\section*{Bitline noise after charge sharing}

\subsection*{1. Premises and conventions}

A storage capacitor $C_s$ and a bitline capacitance $C_b$ are joined at $t=0$ through the access path of a one-transistor cell. The model:

\begin{itemize}
\item Both capacitances are linear and constant. Their far electrodes sit at fixed, noise-free potentials.
\item The access path is a resistance $R>0$ at temperature $T$, the temperature at which the frozen noises were also created. Section 6 lets $R$ vary in time.
\item Leakage, charge injection by the switch, coupling to other lines and the sense amplifier are left out of the model.
\item The resistance carries classical white thermal noise, written as a series voltage $\xi(t)$ of zero mean.
\end{itemize}

Angle brackets denote an average over many repetitions of the same operation. With Boltzmann's constant $k$, the Johnson--Nyquist law reads
\begin{equation}
\langle \xi(t)\,\xi(t')\rangle = 2kTR\,\delta(t-t') .
\label{eq:white}
\end{equation}
This is a two-sided spectral density $2kTR$, equivalent to a one-sided density $4kTR$. Noise values in disjoint time intervals are independent.

Node voltages are $V_s$ and $V_b$. Each splits into a mean and a fluctuation:
\begin{equation}
V_s=m_s+x,\qquad V_b=m_b+y,\qquad \langle x\rangle=\langle y\rangle=0 .
\end{equation}
The means carry the stored bit. The fluctuations carry the noise. Two abbreviations are used throughout:
\begin{equation}
C_T=C_s+C_b,\qquad C_r=\frac{C_sC_b}{C_s+C_b} .
\end{equation}

\textbf{Claim.} If cell and bitline start with independent frozen noises of variance $kT/C_s$ and $kT/C_b$, then for every $t\ge 0$
\begin{equation}
\langle y^2(t)\rangle=\frac{kT}{C_b} ,
\label{eq:claim}
\end{equation}
independent of $C_s$, of $R$ and of the stored bit.

\subsection*{2. Where the frozen noises come from}

Take one capacitor $C$, connected through a resistance $R_0$ at temperature $T$ to a noise-free source. Let $v$ be the fluctuation of its voltage and $\eta$ the noise voltage of $R_0$, which obeys \eqref{eq:white} with $R_0$ in place of $R$. The charging current gives
\begin{equation}
C\dot v=-\frac{v+\eta}{R_0} .
\end{equation}
Let the connection have lasted so long that the memory of the starting value has decayed. The solution is then
\begin{equation}
v(t)=-\frac{1}{R_0C}\int_{-\infty}^{t}e^{-(t-u)/R_0C}\,\eta(u)\,du .
\end{equation}
Squaring produces a double integral. The delta function removes one of the two integrations, and with $w=t-u$
\begin{equation}
\langle v^2\rangle=\frac{2kTR_0}{(R_0C)^2}\int_0^\infty e^{-2w/R_0C}\,dw
=\frac{2kT}{R_0C^2}\cdot\frac{R_0C}{2}=\frac{kT}{C} .
\label{eq:ktc}
\end{equation}
The resistance has cancelled. Now open the connection instantly. The isolated capacitor keeps its charge, so $v$ keeps the value it had at that instant. In one repetition this value is a constant; over many repetitions it scatters with variance $kT/C$. This is what \emph{frozen} means here.

Let cell and bitline be prepared in this way by independent noise sources. At $t=0$ then
\begin{equation}
\langle x_0^2\rangle=\frac{kT}{C_s},\qquad
\langle y_0^2\rangle=\frac{kT}{C_b},\qquad
\langle x_0y_0\rangle=0 .
\label{eq:init}
\end{equation}
The noise $\xi(t)$ for $t>0$ is independent of $x_0$ and $y_0$, because it lies in a later time interval.

\subsection*{3. Equations of motion}

Count the current $i$ positive from cell to bitline. Ohm's law with the series noise voltage, and charge conservation at the two nodes, give
\begin{equation}
i=\frac{V_s-V_b+\xi}{R},\qquad C_s\dot V_s=-i,\qquad C_b\dot V_b=i .
\label{eq:motion}
\end{equation}

\textbf{Means.} Averaging \eqref{eq:motion} removes $\xi$. The sum $C_sm_s+C_bm_b$ is constant. The difference obeys
\begin{equation}
\frac{d}{dt}(m_s-m_b)=-\left(\frac1{C_s}+\frac1{C_b}\right)\frac{m_s-m_b}{R}
=-\frac{m_s-m_b}{\tau},\qquad \tau=RC_r .
\end{equation}
With the initial difference $\Delta=m_s(0)-m_b(0)$, the two statements combine to
\begin{equation}
m_b(t)=m_b(0)+\frac{C_s}{C_T}\,\Delta\left(1-e^{-t/\tau}\right) .
\label{eq:signal}
\end{equation}
This is the charge-sharing signal.

\textbf{Fluctuations.} Subtract the averaged equations from \eqref{eq:motion}. Since the system is linear, the means drop out:
\begin{equation}
C_s\dot x=-\frac{x-y+\xi}{R},\qquad C_b\dot y=\frac{x-y+\xi}{R} .
\label{eq:fluct}
\end{equation}
Neither $\Delta$ nor $m_b(0)$ appears. The noise is therefore the same for a stored 0 and a stored 1.

\subsection*{4. Two uncoupled modes}

Define the fluctuation of the total charge and that of the voltage difference:
\begin{equation}
q=C_sx+C_by,\qquad d=x-y .
\end{equation}
Adding the two equations \eqref{eq:fluct} gives $\dot q=0$. Dividing them by $C_s$ and $C_b$ and subtracting gives
\begin{equation}
\dot d=-\frac{d+\xi}{\tau} .
\label{eq:d}
\end{equation}
To return to the node voltages, note that $q-C_sd=C_Ty$ and $q+C_bd=C_Tx$. Hence
\begin{equation}
y=\frac{q-C_sd}{C_T},\qquad x=\frac{q+C_bd}{C_T} .
\label{eq:back}
\end{equation}

\textbf{Initial values.} From \eqref{eq:init},
\begin{align}
\langle q^2\rangle&=C_s^2\frac{kT}{C_s}+C_b^2\frac{kT}{C_b}=kT\,C_T ,\label{eq:q2}\\
\langle d_0^2\rangle&=\frac{kT}{C_s}+\frac{kT}{C_b}=\frac{kT}{C_r} ,\label{eq:d02}\\
\langle q\,d_0\rangle&=C_s\frac{kT}{C_s}-C_b\frac{kT}{C_b}=0 .\label{eq:qd0}
\end{align}
The frozen noises thus make the two modes uncorrelated at the start.

\textbf{Energy.} Insert \eqref{eq:back} into the quadratic fluctuation energy. The cross terms $2C_sC_bqd$ and $-2C_sC_bqd$ cancel, which leaves
\begin{equation}
\tfrac12C_sx^2+\tfrac12C_by^2=\frac{q^2}{2C_T}+\tfrac12C_rd^2 .
\label{eq:energy}
\end{equation}
By \eqref{eq:q2} and \eqref{eq:d02} each term on the right has the mean $\tfrac12kT$. This is equipartition in the modes, already present at the moment of connection.

\subsection*{5. The variance at time $t$}

The solution of \eqref{eq:d} is
\begin{equation}
d(t)=d_0e^{-t/\tau}-\frac1\tau\int_0^te^{-(t-u)/\tau}\,\xi(u)\,du .
\label{eq:dsol}
\end{equation}
The integral is independent of $d_0$, so the variances of the two terms add. For the integral, \eqref{eq:white} gives
\begin{equation}
\frac{2kTR}{\tau^2}\int_0^te^{-2(t-u)/\tau}du
=\frac{kTR}{\tau}\left(1-e^{-2t/\tau}\right)
=\frac{kT}{C_r}\left(1-e^{-2t/\tau}\right) .
\label{eq:fresh}
\end{equation}
The last step uses $\tau=RC_r$. Adding the decayed initial part,
\begin{equation}
\langle d^2(t)\rangle=\frac{kT}{C_r}e^{-2t/\tau}+\frac{kT}{C_r}\left(1-e^{-2t/\tau}\right)=\frac{kT}{C_r} .
\label{eq:d2}
\end{equation}
What the resistance damps away from the old noise, it replaces with new noise at the same rate.

The cross term also stays at zero. The constant $q$ is uncorrelated with $d_0$ by \eqref{eq:qd0}, and it is independent of the later $\xi$. Therefore $\langle q\,d(t)\rangle=0$.

Square the first relation of \eqref{eq:back} and average:
\begin{equation}
\langle y^2(t)\rangle=\frac{\langle q^2\rangle+C_s^2\langle d^2(t)\rangle}{C_T^2}
=\frac{kT}{C_T^2}\left(C_T+\frac{C_s^2}{C_r}\right) .
\end{equation}
Since $C_s^2/C_r=C_sC_T/C_b$,
\begin{equation}
\langle y^2(t)\rangle=\frac{kT}{C_T}\left(1+\frac{C_s}{C_b}\right)=\frac{kT}{C_b} .
\label{eq:result}
\end{equation}
This proves \eqref{eq:claim}. The same steps with the second relation of \eqref{eq:back} give $\langle x^2(t)\rangle=kT/C_s$. For the covariance,
\begin{equation}
\langle x(t)y(t)\rangle=\frac{\langle q^2\rangle-C_sC_b\langle d^2(t)\rangle}{C_T^2}
=\frac{kTC_T-kTC_T}{C_T^2}=0 .
\end{equation}
At any one instant after connection, cell noise and bitline noise are uncorrelated, although a resistance joins the nodes.

\subsection*{6. Second derivation, with a resistance that varies in time}

While the word line rises, the access path changes its conductance. Let $G(t)=1/R(t)\ge0$ be a prescribed, bounded and piecewise continuous function, the same in each repetition and unaffected by the noise. Write the thermal noise as a current $j=G\xi$, so that $\langle j(t)j(t')\rangle=2kTG(t)\,\delta(t-t')$. With
\begin{equation}
z=\begin{pmatrix}x\\y\end{pmatrix},\qquad
g=\begin{pmatrix}-1/C_s\\1/C_b\end{pmatrix},\qquad
p=\begin{pmatrix}1\\-1\end{pmatrix},
\end{equation}
equations \eqref{eq:fluct} become
\begin{equation}
\dot z=Az+g\,j,\qquad A=G(t)\,g\,p^{\mathsf T} .
\end{equation}

Let $\Sigma=\langle zz^{\mathsf T}\rangle$ be the covariance matrix. Over a short step $h$ within an interval where $G$ is continuous,
\begin{equation}
z(t+h)=z(t)+hAz(t)+g\,J+\ldots,\qquad J=\int_t^{t+h}j\,du .
\end{equation}
The omitted remainder has a root mean square smaller than order $h$. The increment $J$ is independent of $z(t)$ and has variance $2kTGh$ to first order in $h$. Form $\langle zz^{\mathsf T}\rangle$ at $t+h$, subtract $\Sigma(t)$, divide by $h$ and let $h\to0$:
\begin{equation}
\dot\Sigma=A\Sigma+\Sigma A^{\mathsf T}+2kTG\,gg^{\mathsf T} .
\label{eq:lyap}
\end{equation}

Try the initial matrix $\Sigma_0=kT\,\mathrm{diag}(1/C_s,\,1/C_b)$. It satisfies
\begin{equation}
p^{\mathsf T}\Sigma_0=kT\left(\frac1{C_s},\,-\frac1{C_b}\right)=-kT\,g^{\mathsf T},
\qquad\text{so}\qquad A\Sigma_0=-kTG\,gg^{\mathsf T} .
\end{equation}
This matrix is symmetric, so $\Sigma_0A^{\mathsf T}$ equals it. The right side of \eqref{eq:lyap} is then
\begin{equation}
-kTG\,gg^{\mathsf T}-kTG\,gg^{\mathsf T}+2kTG\,gg^{\mathsf T}=0 .
\end{equation}
The constant $\Sigma_0$ solves \eqref{eq:lyap} for any such $G(t)$. A linear differential equation with bounded, piecewise continuous coefficients has one solution for a given initial value, so $\Sigma(t)=\Sigma_0$. The shape of the word-line edge does not enter the variance. The proof needs one common $T$ in the initial matrix and in the noise term.

\subsection*{7. Which source supplies the noise}

Return to constant $R$ and set $E=e^{-t/\tau}$. Put $q=C_sx_0+C_by_0$ and \eqref{eq:dsol} into \eqref{eq:back}:
\begin{equation}
y(t)=\frac{C_s(1-E)}{C_T}\,x_0+\frac{C_b+C_sE}{C_T}\,y_0
+\frac1{RC_b}\int_0^te^{-(t-u)/\tau}\xi(u)\,du .
\label{eq:three}
\end{equation}
The prefactor of the integral follows from $C_s/(C_T\tau)=1/(RC_b)$. The three terms are independent. Dividing their variances by $kT/C_b$ gives the shares of cell, bitline and resistance:
\begin{equation}
f_s=\frac{C_sC_b(1-E)^2}{C_T^2},\qquad
f_b=\frac{(C_b+C_sE)^2}{C_T^2},\qquad
f_R=\frac{C_s}{C_T}\left(1-E^2\right) .
\label{eq:shares}
\end{equation}
Each share depends on $C_s$ and, through $\tau$, on $R$. Their sum does not. To see this, expand the first two:
\begin{equation}
f_s+f_b=\frac{C_b(C_s+C_b)+C_s(C_s+C_b)E^2}{C_T^2}=\frac{C_b+C_sE^2}{C_T} ,
\end{equation}
where the terms linear in $E$, $-2C_sC_bE$ and $+2C_sC_bE$, have cancelled. Adding $f_R$ gives $(C_b+C_s)/C_T=1$.

\textbf{A trap.} Suppose the two frozen charges are redistributed and the noise of the resistance is forgotten. For $t\to\infty$ the variance would be
\begin{equation}
\frac{kT}{C_b}\,(f_s+f_b)\Big|_{E=0}=\frac{kT}{C_b}\cdot\frac{C_b}{C_T}=\frac{kT}{C_s+C_b} .
\label{eq:trap}
\end{equation}
This is the variance of the common voltage $q/C_T$. It lacks the part that the resistance keeps exciting in the difference $d$.

\subsection*{8. Constant variance, moving voltage}

A constant variance does not mean that $y$ stands still. Multiply \eqref{eq:three} by $y_0$ and average. The middle term survives:
\begin{equation}
\langle y(t)\,y_0\rangle=\frac{kT}{C_b}\cdot\frac{C_b+C_sE}{C_T} .
\end{equation}
The change since connection has the variance
\begin{equation}
\langle (y(t)-y_0)^2\rangle=\frac{2kT}{C_b}-2\langle y(t)\,y_0\rangle
=\frac{2kT}{C_b}\,\frac{C_s}{C_T}\left(1-e^{-t/\tau}\right) .
\label{eq:incr}
\end{equation}
This quantity depends on both $C_s$ and $R$. A circuit that samples the bitline before connection and subtracts the sample sees \eqref{eq:incr}. A circuit that compares the bitline with a fixed, noise-free level sees \eqref{eq:result}.

\subsection*{9. Numerical illustration}

An older array has a bitline of 300~fF at 343~K. Equation \eqref{eq:result} gives the root-mean-square bitline noise
\begin{equation}
\sigma_b=\sqrt{\frac{kT}{C_b}}=\text{0.126~mV} ,
\end{equation}
before, during and after charge sharing. As a charge, $C_b\sigma_b=\sqrt{kTC_b}$ corresponds to 235 elementary charges.

The remaining quantities need a model cell. Assumed are $C_s=$ 30~fF, $R=$ 10000~$\Omega$ and an initial difference $\Delta=$ 1~V. The time constant is $\tau=RC_r=$ 0.273~ns. The shares \eqref{eq:shares} of the variance are:

\begin{center}
\begin{tabular}{lccc}
time & cell $f_s$ & bitline $f_b$ & resistance $f_R$\\
\hline
$t=0$ & 0 & 1 & 0\\
$t=\tau$ & 0.0330 & 0.888 & 0.0786\\
$t\to\infty$ & 0.0826 & 0.826 & 0.0909
\end{tabular}
\end{center}

Each row sums to 1 apart from rounding. Without the resistance noise, \eqref{eq:trap} would give 0.120~mV at late times, which is too low. The change since connection, from \eqref{eq:incr}, reaches a root mean square of 0.0536~mV.

The curve of the bitline noise $\sigma_b$ is flat in the cell capacitance $C_s$. Plotted with it are the late-time values without the resistance noise, from \eqref{eq:trap}, and of the change since connection, from \eqref{eq:incr}, all at fixed $C_b=$ 300~fF and $T=$ 343~K. As $C_s$ grows, the value without the resistance noise falls ever further below $\sigma_b$, while the change since connection rises from zero.

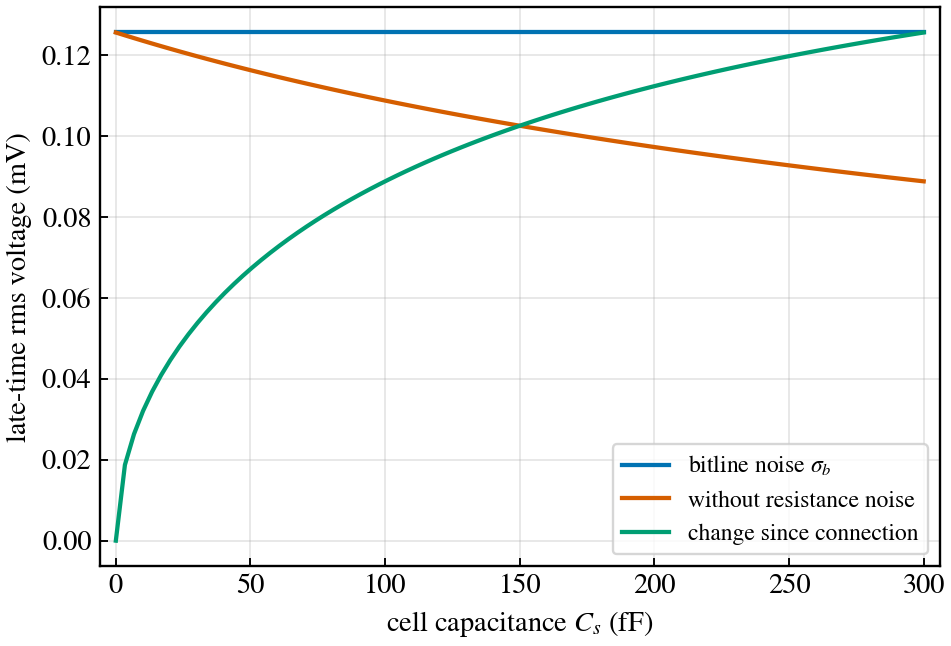

The settled signal from \eqref{eq:signal} is $C_s\Delta/C_T=$ 90.9~mV, which is 724 times $\sigma_b$. Another choice of $C_s$ or $R$ changes the signal, the settling time or the shares; $\sigma_b$ stays at 0.126~mV.